Dear colleague,

At freely chosen fixed temperature and pressure, a gas of $C$ independent elements coexists with at most $C-1$ pure solids. When that many are present, the gas composition stays fixed while the feed moves through a simplex. I derive this twice, once from element potentials and once by moving matter between phases. I then apply it to your W–Si–H–F system and set out what each route assumes.

## Conventions and statement

A closed charge comes to equilibrium, the state of least Gibbs energy $G$, at fixed $T$ and $P$. The feed is the vector $\mathbf b$ of the amounts of the $C$ elements, in moles of atoms. A hat marks a vector divided by the sum of its components. Thus $\hat{\mathbf b}$ lists atom fractions and lies in feed space, which has dimension $C-1$.

The available phases are one gas and a finite list of pure solids. The gas species have formula vectors $\mathbf a_i$ that span all $C$ dimensions, which is what I mean by $C$ independent components. Solid $j$ has a fixed formula vector $\mathbf c_j$ and a molar Gibbs energy $RTg_j$, with $R$ the gas constant. I set the volumes of the solids to zero, so that $g_j$ depends on $T$ alone. If $\mathbf y$ is the element content of the gas and $m_j$ the amount of solid $j$, the element balance is

$$\mathbf b=\mathbf y+\sum_j m_j\mathbf c_j,\qquad m_j\ge 0. \tag{1}$$

A reaction among solids is a relation $\sum_j\nu_j\mathbf c_j=0$ with coefficients not all zero. I call it minimal if no smaller subset of its solids admits a reaction. Up to scale there are finitely many minimal reactions, and every linearly dependent set of solids contains one. I assume that each has $\sum_j\nu_jg_j=0$ at isolated temperatures at most.

"Freely chosen" means that $T$ avoids these temperatures and that $P$ avoids a finite set of pressures at each $T$, which each derivation will identify. The excluded points fill no area of the $(T,P)$ plane. For all other $T$ and $P$ the following holds.

1. The composition vectors of the gas and of the solids that coexist with it are linearly independent. The number $k$ of these solids therefore obeys $k\le\min(C-1,\,r)$, where $r$ is the rank of the formula vectors of all listed solids.
2. If $k=C-1$, the gas composition is invariant. A given set of $C-1$ solids admits at most two such gases, one on each side of the hyperplane through the solids in feed space.
3. The feeds that give such a gas together with all $C-1$ solids fill the interior of the simplex whose vertices are that gas and those solids:

$$\hat{\mathbf b}=\theta_0\hat{\mathbf y}+\sum_{j=1}^{C-1}\theta_j\hat{\mathbf c}_j,\qquad \theta_0,\theta_j>0,\qquad \theta_0+\sum_j\theta_j=1. \tag{2}$$

Equation (2) is (1) divided by the total number of atoms, so each $\theta$ is the share of the atoms held by one phase.

## First route: element potentials

### Equilibrium conditions

Let the gas be an ideal mixture of finitely many species, with amounts $n_i$, total amount $N$ and mole fractions $x_i=n_i/N$. Species $i$ has the standard molar Gibbs energy $RT\gamma_i$ at the pressure $P^\circ$, and $p=P/P^\circ$. Then $\mathbf y=\sum_i n_i\mathbf a_i$ and

$$\frac{G}{RT}=\sum_i n_i\left[\gamma_i+\ln(px_i)\right]+\sum_j m_jg_j. \tag{3}$$

I take a feed that can be made up from the listed species and solids with every amount positive. A gas present at the minimum then contains every species. If one were missing, a small step toward the state with all amounts positive would lower $G$, because $n\ln n$ falls with infinite slope at $n=0$.

The constraints (1) are linear, so the Karush–Kuhn–Tucker theorem supplies a vector $\boldsymbol\lambda$ of multipliers, the element potentials in units of $RT$. The derivative of (3) with respect to $n_i$ is $\gamma_i+\ln(px_i)$, and the conditions for a minimum are

$$px_i=e^{\mathbf a_i\cdot\boldsymbol\lambda-\gamma_i},\qquad \mathbf c_j\cdot\boldsymbol\lambda\le g_j. \tag{4}$$

I call a solid saturated if its condition holds with equality; every solid present is saturated. Since the mole fractions add to one,

$$Z(\boldsymbol\lambda)\equiv\sum_i e^{\mathbf a_i\cdot\boldsymbol\lambda-\gamma_i}=p. \tag{5}$$

At a solution the gradient of $Z$ points along the gas composition:

$$\nabla Z=p\sum_i x_i\mathbf a_i=\frac{p}{N}\,\mathbf y. \tag{6}$$

The second derivative of $Z$ along any direction $\mathbf d\ne0$ is $\sum_i(\mathbf a_i\cdot\mathbf d)^2e^{\mathbf a_i\cdot\boldsymbol\lambda-\gamma_i}$. It is positive because the $\mathbf a_i$ span all directions, so $Z$ is strictly convex.

### The count

Suppose the saturated solids were linearly dependent. They would contain a minimal reaction, for which (4) gives

$$\sum_j\nu_jg_j=\boldsymbol\lambda\cdot\sum_j\nu_j\mathbf c_j=0.$$

That is an excluded temperature. Hence $k$ saturated solids are independent, and their equalities confine $\boldsymbol\lambda$ to an affine subspace $A$ of dimension $C-k$, whose position is set by $T$.

Suppose next that $\mathbf y$ lay in the span of these solids, as it must if $k=C$. By (6), $\nabla Z$ would be normal to $A$, and the convex function $Z$ would take its minimum over $A$ at $\boldsymbol\lambda$. Equation (5) would become

$$p=\min_A Z. \tag{7}$$

The right side depends on $T$ and on the choice of solids, and contains neither $P$ nor the feed. Each subset of the solids thus singles out at most one pressure, and these are the pressures I exclude.

At every other pressure the gas and the $k$ solids give $k+1$ independent vectors in $C$ dimensions. Hence $k\le C-1$, and independence of the solids also gives $k\le r$. This is statement 1.

The gradient then has a nonzero component along $A$. By the implicit function theorem, (5) removes one dimension from $A$, and the number of freedoms left to the gas is

$$f=C-1-k. \tag{8}$$

### The invariant gas

For $k=C-1$ the subspace $A$ is a line, $\boldsymbol\lambda=\boldsymbol\lambda_0+t\,\mathbf d$, with $\mathbf d$ normal to every $\mathbf c_j$ of the set. The feed appears neither in this line nor in (5). Each root $t$ of (5) therefore fixes all mole fractions through (4), independently of the feed.

A strictly convex function of $t$ takes the value $p$ at most twice, and its slopes at two such roots have opposite signs. By (6) the slope is $p\,\mathbf d\cdot\mathbf y/N$, so two gases lie on opposite sides of the hyperplane $\mathbf d\cdot\mathbf b=0$ through the solids. This is statement 2. If one element is absent from all $C-1$ solids, $\mathbf d$ can be taken along the axis of that element. The slope is then positive everywhere, and there is at most one gas.

Two gases occur in the model of a single solid XY under a gas of atoms X and Y. With $\kappa=e^{g_{\rm XY}-\gamma_{\rm X}-\gamma_{\rm Y}}$, conditions (4) give $x_{\rm X}x_{\rm Y}=\kappa/p^2$, whence

$$x_{\rm X}=\tfrac12\left(1\pm\sqrt{1-4\kappa/p^2}\right).$$

For $p>2\sqrt\kappa$ one gas is richer in X than the solid and the other is poorer. They merge at $p=2\sqrt\kappa$, which is the excluded pressure (7).

### The simplex

Let $\boldsymbol\lambda$ be a root that also satisfies the inequalities (4) for the remaining solids, and let $x_i^*$ be its mole fractions. A feed that yields this gas and the $C-1$ solids lies in the simplex (2), by the element balance.

For the converse, insert $\gamma_i=\mathbf a_i\cdot\boldsymbol\lambda-\ln(px_i^*)$ into (3) and use (1). For any state of any feed this gives

$$\frac{G}{RT}-\boldsymbol\lambda\cdot\mathbf b=\sum_i n_i\ln\frac{x_i}{x_i^*}+\sum_j m_j\left(g_j-\mathbf c_j\cdot\boldsymbol\lambda\right). \tag{9}$$

By Gibbs' inequality the first sum is positive if a gas other than $x^*$ is present, and zero otherwise. The second sum is positive if an unsaturated solid is present, and zero otherwise.

A feed inside the simplex can be divided into the gas $x^*$ and the saturated solids. This state makes both sums vanish and is therefore the global minimum. Since the saturated solids and the gas are independent, (1) fixes the amounts uniquely. This is statement 3.

## Second route: exchanging matter between phases

### Premises on the gas

I now drop the ideal mixture and the multipliers. Let $RT\varphi(\mathbf y)$ be the Gibbs energy of a homogeneous gas with element content $\mathbf y$, in internal equilibrium, so that

$$\frac{G}{RT}=\varphi(\mathbf y)+\sum_j m_jg_j. \tag{10}$$

I require three properties. First, $\varphi$ is continuous and extensive, $\varphi(t\mathbf y)=t\varphi(\mathbf y)$ for $t\ge0$. Second, it increases strictly with $P$, as it does when the gas has a positive volume. Third, two portions of gas with different compositions lower their Gibbs energy by merging:

$$\varphi(\mathbf y+\mathbf y')<\varphi(\mathbf y)+\varphi(\mathbf y')\qquad\text{for }\hat{\mathbf y}\ne\hat{\mathbf y}'. \tag{11}$$

For equal compositions extensivity turns (11) into an equality, so merging does not raise $G$ in either case. The states of a given feed form a closed bounded set, and continuity guarantees a minimum.

### Step 1: the phases are independent

Take an equilibrium state with gas and with positive amounts of $k$ solids. If these solids admit a minimal reaction, you can change their amounts by $\varepsilon\nu_j$, for small $\varepsilon$ of either sign, without changing the feed. Then $G/RT$ changes by $\varepsilon\sum_j\nu_jg_j$. At a minimum this must vanish, which happens at an excluded temperature. The solids are therefore independent.

Suppose that the gas composition lies in their span. Every possible gas $\mathbf u$ in that span, normalized to one mole of atoms, has a unique expansion $\mathbf u=\sum_j\nu_j(\mathbf u)\mathbf c_j$, with coefficients of either sign. The cost of making it from the solids is, in units of $RT$,

$$D(\mathbf u)=\varphi(\mathbf u)-\sum_j\nu_j(\mathbf u)g_j. \tag{12}$$

Make a small amount $\varepsilon\mathbf u$ from the solids and merge it with the gas. By (11), $G/RT$ changes by at most $\varepsilon D(\mathbf u)$, so equilibrium requires $D(\mathbf u)\ge0$ for every such $\mathbf u$. For $\mathbf u=\hat{\mathbf y}$ you can also run the change backward, turning some gas into solids, with the change $-\varepsilon D(\hat{\mathbf y})$. Hence $D(\hat{\mathbf y})=0$, and the minimum of $D$ is zero.

At a given $T$ this cannot hold at two pressures. The gas with $D=0$ at the higher pressure would have $D<0$ at the lower one, since $\varphi$ increases with $P$ and the $g_j$ do not change. Each subset of the solids therefore excludes at most one pressure. At all other pressures the gas lies outside the span of the solids, the $k+1$ vectors are independent, and statement 1 follows.

### Step 2: a feed has one equilibrium state

Let one feed have two equilibrium states, at least one of which contains gas. Take half of each and merge the gases. The result has the same feed, and its Gibbs energy does not exceed the minimum.

If the two gases differed in composition, (11) would put it below the minimum, which is impossible. The combined state is thus an equilibrium state with a single gas composition, and it contains every phase of both. By step 1 these phases are independent, so (1) has one solution for their amounts. The two states coincide.

### Step 3: the proportions of the phases are free

Let $S$ be an equilibrium state with gas and positive amounts of $k$ solids. Let $S'$ consist of gas of the same composition and of the same solids, in any other positive amounts, and call its feed $\mathbf b'$. For small enough $\varepsilon>0$, the state $S$ contains $\varepsilon S'$ as a part.

Suppose that $\mathbf b'$ had a state $S''$ whose Gibbs energy was lower than that of $S'$ by $\delta>0$. Remove $\varepsilon S'$ from $S$, put in $\varepsilon S''$, and merge the gases. The feed is unchanged and $G$ falls by at least $\varepsilon\delta$, contrary to the equilibrium of $S$.

Hence $S'$ is an equilibrium state, and by step 2 it is the one state that $\mathbf b'$ reaches. Every feed inside the $k$-dimensional simplex spanned by $\hat{\mathbf y}$ and the $\hat{\mathbf c}_j$ gives the same gas and the same solids. For $k=C-1$ this simplex has the full dimension of feed space, so the gas is unchanged by a small displacement of the feed in any direction.

### Step 4: there is at most one gas on each side

Suppose the same $C-1$ solids coexisted with two different gases on the same side of their hyperplane. The two simplices would share the face spanned by the solids and would rise from it on the same side. A feed just off the centre of that face would lie inside both and would have two equilibrium states, contrary to step 2.

Each side therefore has at most one gas, which is statement 2. By (1), every feed that gives this gas and these solids lies inside its simplex, and by step 3 every feed inside the simplex gives them. This is statement 3.

## Two neighbouring silicides in W–Si–H–F

### Triangles at fixed H/F

I order the elements as (W, Si, H, F) and list four solids: W, Si, $\alpha=\mathrm{WSi_2}$ and $\beta=\mathrm{W_5Si_3}$. Here $C=4$ but $r=2$, so at most two of them coexist with the gas. To reach $C-1=3$ you would need a solid containing H or F. With both silicides present, (8) leaves the gas one freedom.

Take the elements in their standard states as the zero of Gibbs energy, so that $g_{\rm W}=g_{\rm Si}=0$. Saturation of the silicides means $\lambda_{\rm W}+2\lambda_{\rm Si}=g_\alpha$ and $5\lambda_{\rm W}+3\lambda_{\rm Si}=g_\beta$, with the solution

$$\lambda_{\rm W}=\frac{2g_\beta-3g_\alpha}{7},\qquad \lambda_{\rm Si}=\frac{5g_\alpha-g_\beta}{7}. \tag{13}$$

Elemental W and Si are unsaturated when both potentials are negative, that is, when $5g_\alpha<g_\beta<\tfrac32g_\alpha$. Under this condition the silicides are stable neighbours within the list.

No listed solid takes up H or F, so the gas inherits the ratio $h=b_{\rm H}/b_{\rm F}$ from the feed. Both routes show that $h$ fixes the gas.

In the first route, two distinct solutions of (5) that share the potentials (13) differ by a vector $\mathbf d=\boldsymbol\lambda'-\boldsymbol\lambda$ in the H–F plane. Strict convexity gives $\nabla Z(\boldsymbol\lambda)\cdot\mathbf d<0<\nabla Z(\boldsymbol\lambda')\cdot\mathbf d$. By (6) the H–F parts of the two gases cannot be positive multiples of each other, so their values of $h$ differ.

In the second route, the feeds of given $h$ form a plane section of the feed tetrahedron, bounded by the W–Si edge. Two gases in this section would give overlapping triangles on the base $\alpha\beta$, contrary to step 2.

Equation (9) and step 3 hold for any $k$. In each section, the two-silicide field is therefore the triangle whose vertices are the silicides and the gas belonging to that $h$. At $h=0$ the system is the ternary W–Si–F, where two solids make up $C-1$ and the triangle is the simplex (2).

### A model calculation

I take an ideal gas of H₂, HF, SiF₂, SiF₄ and WF₆ at 1400 K and 100 Pa, with $P^\circ$ = 100 kPa. The standard Gibbs energy of formation of H₂ is zero by convention. The following values are assumed parameters, and all numbers derived from them belong to this model.

| Substance | Assumed Gibbs energy of formation (kJ/mol) |
|---|---|
| HF | −280 |
| SiF₂ | −620 |
| SiF₄ | −1410 |
| WF₆ | −1330 |
| WSi₂ | −80 |
| W₅Si₃ | −140 |

Equation (13) gives $\lambda_{\rm W}$ = −0.491 and $\lambda_{\rm Si}$ = −3.19. The four minimal reactions have Gibbs energies proportional to $g_\alpha$, $g_\beta$, $\lambda_{\rm W}$ and $\lambda_{\rm Si}$. None is zero, so the temperature is not an excluded one. A gas containing fluorine lies outside the span of the solids at any pressure.

Write $x_{\rm H_2}=v^2$ and $x_{\rm HF}=\rho v$. By (4), the fluoride $\mathrm{MF}_\ell$, with M = Si for $\ell=2,4$ and M = W for $\ell=6$, has the mole fraction $K_\ell\rho^\ell$, where

$$K_\ell=p^{\ell/2-1}\exp\left(\lambda_{\rm M}+\ell\gamma_{\rm HF}-\gamma_{\mathrm{MF}_\ell}\right). \tag{14}$$

One mole of gas holds $q=\rho v+\sum_\ell\ell K_\ell\rho^\ell$ moles of fluorine atoms. Normalization and the H/F ratio determine $v$ and $\rho$:

$$v^2+\rho v+\sum_\ell K_\ell\rho^\ell=1,\qquad 2v^2+\rho v=hq. \tag{15}$$

The gas has the atom ratios W/F $=w=K_6\rho^6/q$ and Si/F $=z=(K_2\rho^2+K_4\rho^4)/q$.

Now take the feed $\mathbf b=(1,\sigma,6h,6)$ in moles. For $3h\ge2\sigma$ you can supply it as one mole of WF₆, $\sigma$ moles of SiH₄ and $3h-2\sigma$ moles of H₂, with silane counted as a source of atoms and not as a species of the model gas. All the fluorine stays in the gas, so (1) gives

$$m_\alpha=\frac{5(\sigma-6z)-3(1-6w)}{7},\qquad m_\beta=\frac{2(1-6w)-(\sigma-6z)}{7}. \tag{16}$$

Both amounts are positive for $\sigma_-<\sigma<\sigma_+$, where

$$\sigma_-=6z+\tfrac35(1-6w),\qquad \sigma_+=6z+2(1-6w). \tag{17}$$

| $h$ | $x_{\rm H_2}$ | $x_{\rm HF}$ | $x_{\rm SiF_2}$ | $x_{\rm SiF_4}$ | $w$ | $z$ | $\sigma_-$ | $\sigma_+$ |
|---|---|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 0.00431 | 0.996 | 2.97 × 10⁻³⁰ | 0.251 | 2.10 | 3.50 |
| 4 | 0.879 | 0.0132 | 0.00141 | 0.107 | 9.40 × 10⁻³¹ | 0.244 | 2.06 | 3.46 |
| 40 | 0.982 | 0.00775 | 4.36 × 10⁻⁴ | 0.0102 | 2.48 × 10⁻³¹ | 0.215 | 1.89 | 3.29 |
| 400 | 0.996 | 0.00339 | 8.20 × 10⁻⁵ | 3.60 × 10⁻⁴ | 1.63 × 10⁻³² | 0.0886 | 1.13 | 2.53 |

If you raise $\sigma$ inside the window at constant $h$, the gas stays unchanged. Each added mole of silicon forms $5/7$ mole of WSi₂ and consumes $1/7$ mole of W₅Si₃. At $h$ = 4 and $\sigma$ = 3, the deposit holds 0.668 mol of WSi₂ and 0.0664 mol of W₅Si₃. At $h$ = 400 the same $\sigma$ lies above the window.

A plane side of the field in the full tetrahedron would make the corresponding limit in (17) linear in $h$. The mean slope of $\sigma_+$ is −0.00484 between the second and third rows and −0.00211 between the third and fourth, and the slopes of $\sigma_-$ differ likewise. The model's two-silicide field thus has straight sides in each section of fixed H/F and curved sides in the tetrahedron.

As $h$ rises at $T$ = 1400 K and $P$ = 100 Pa, the plotted limits $\sigma_-$ and $\sigma_+$ of (17) both fall, because the gas holds less silicon per fluorine atom, and their bending shows the curvature of these sides. The two-silicide window between them keeps a practically constant width of 1.40 in $\sigma$, since $w$ is negligible. The horizontal line $\sigma$ = 3 leaves the window through its upper edge between $h$ = 40 and $h$ = 400.

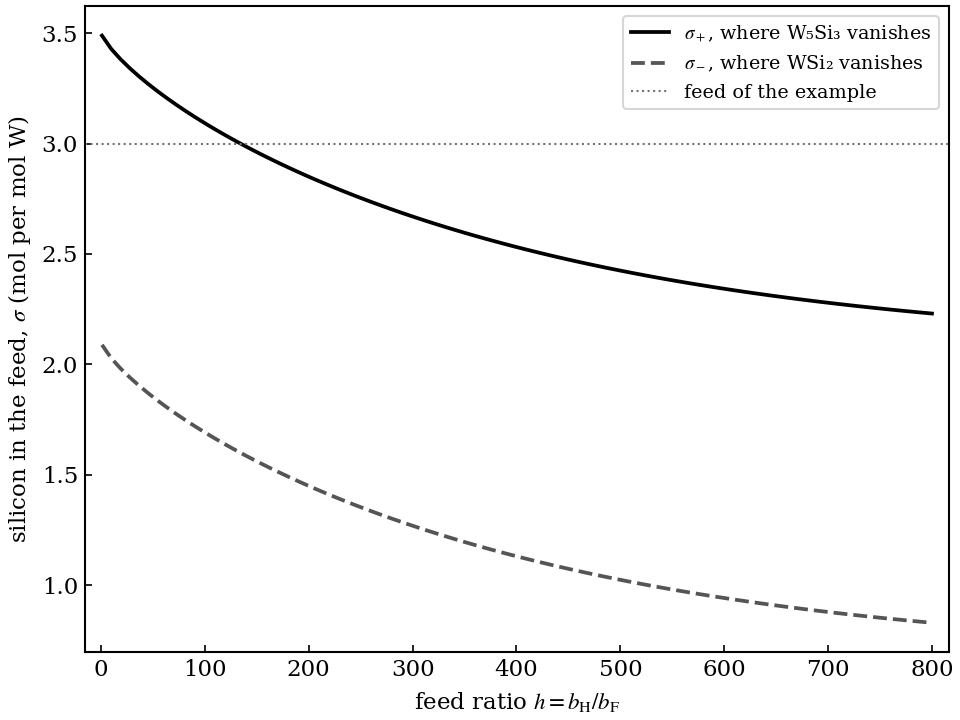

## What each route assumes

**Both routes** assume a closed charge at its global minimum of $G$, with uniform $T$ and $P$ and with $G$ a sum of bulk terms. They assume one gas whose species span $C$ dimensions, and a finite list of solids of fixed composition. Fixed composition makes each solid a single point of feed space and makes $G$ linear in its amount. Zero solid volume confines the pressure dependence to the gas, and this limits each set of solids to one excluded pressure. The premise on minimal reactions makes the excluded temperatures isolated. The triangles in W–Si–H–F use the further fact that the two silicides contain no H or F.

**The first route** adds an ideal mixture of finitely many species and a feed that can be made up with all amounts positive. Ideality gives the exponential form (4), the convexity of $Z$ and the identity (9). The condition on the feed ensures that a gas present at the minimum contains every species, so that $G$ can be differentiated at such a minimum. From these premises you obtain the number of freedoms (8) and the equations that locate the gas vertex.

**The second route** adds the three properties of $\varphi$: continuity with extensivity, increase with pressure, and the merging inequality (11). It uses no derivative and no form of the mixing law.

The ideal mixture has these properties. Its Gibbs energy is continuous and extensive, and it rises with pressure through the term $N\ln p$ in (3). Merging two portions of different composition lowers it, by the strict convexity of $x\ln x$, and subsequent reaction in the gas cannot raise it. The second route therefore covers the gas of the first, and it extends the count, the invariance and the simplex to every nonideal gas with the three stated properties.